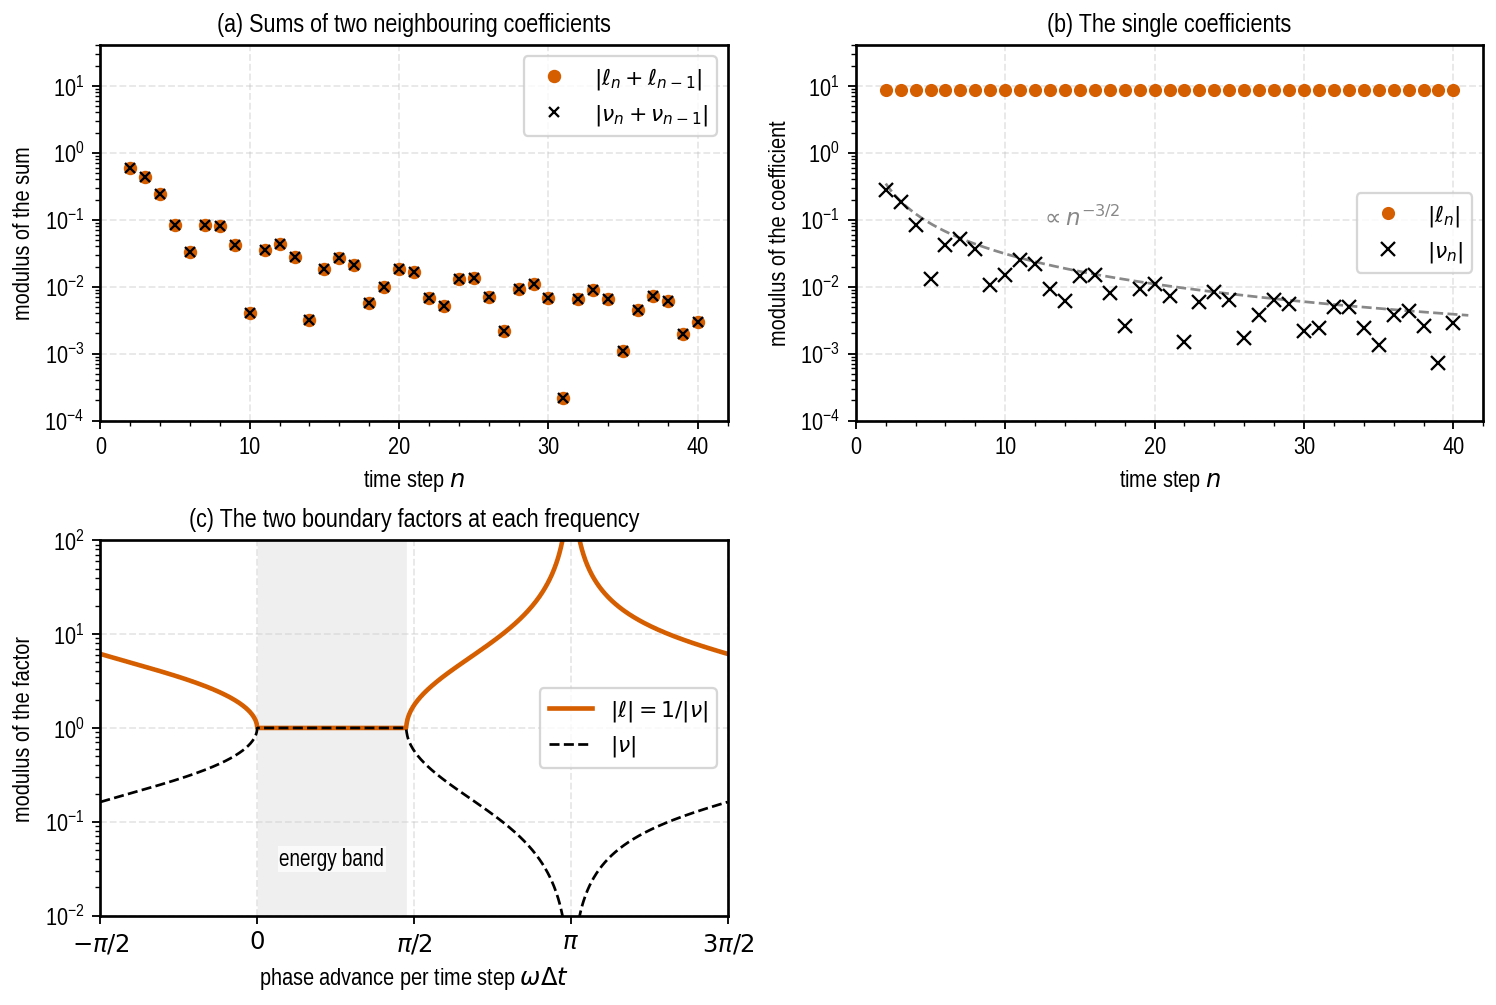

An electron leaves a grid (spacing 0.05 nm) through a boundary with free space beyond, advanced by the Crank–Nicolson scheme in steps $\Delta t$ of 0.02 fs. The coefficients $\nu_n$ give the outer boundary point from the history of its inner neighbour; $\ell_n$ do the reverse. What changes if the particle is **twice as heavy**, with the grid and time step kept?

**Panel (a): what neighbouring sums hide.** Crosses sit on circles throughout. A part that flips sign at every step cancels in such sums, so this panel cannot reveal it.

**Panel (b): the hidden part.** The orange row is that part: constant in size, alternating in sign. The crosses decay instead, with regularly spaced dips.

**Panel (c): where both come from.** Flipping sign each step means a phase advance of $\pi$, exactly where $|\ell|$ diverges. The dips belong to the shaded band. Its two edges, where waves have zero group velocity, leave slowly fading memories that beat against each other. With the upper edge at $\theta\approx1.5$, the beat period is $2\pi/\theta\approx4.2$ steps; count along the crosses in (b) to check it.

**Prediction for doubled mass**

- *The band narrows.* Kinetic energies on the grid halve, and the scheme ties energy to $\tan(\omega\Delta t/2)$. The new edge obeys $\tan(\theta'/2)=\tfrac12\tan(0.75)\approx0.47$, so $\theta'\approx0.87$. The divergence stays at $\pi$, which is set by the time stepping alone.
- *The dips spread out.* Their average spacing in (b) grows to $2\pi/0.87\approx7.2$ steps, and the dips in (a) follow. The envelope keeps its $n^{-3/2}$ decay.
- *The orange row rises.* The strength of the divergence is proportional to mass, so read the row's present height and double it: a shift of 0.3 decade on the logarithmic axis.
- *Panel (a) still shows crosses on circles.* The larger alternating part cancels just as completely.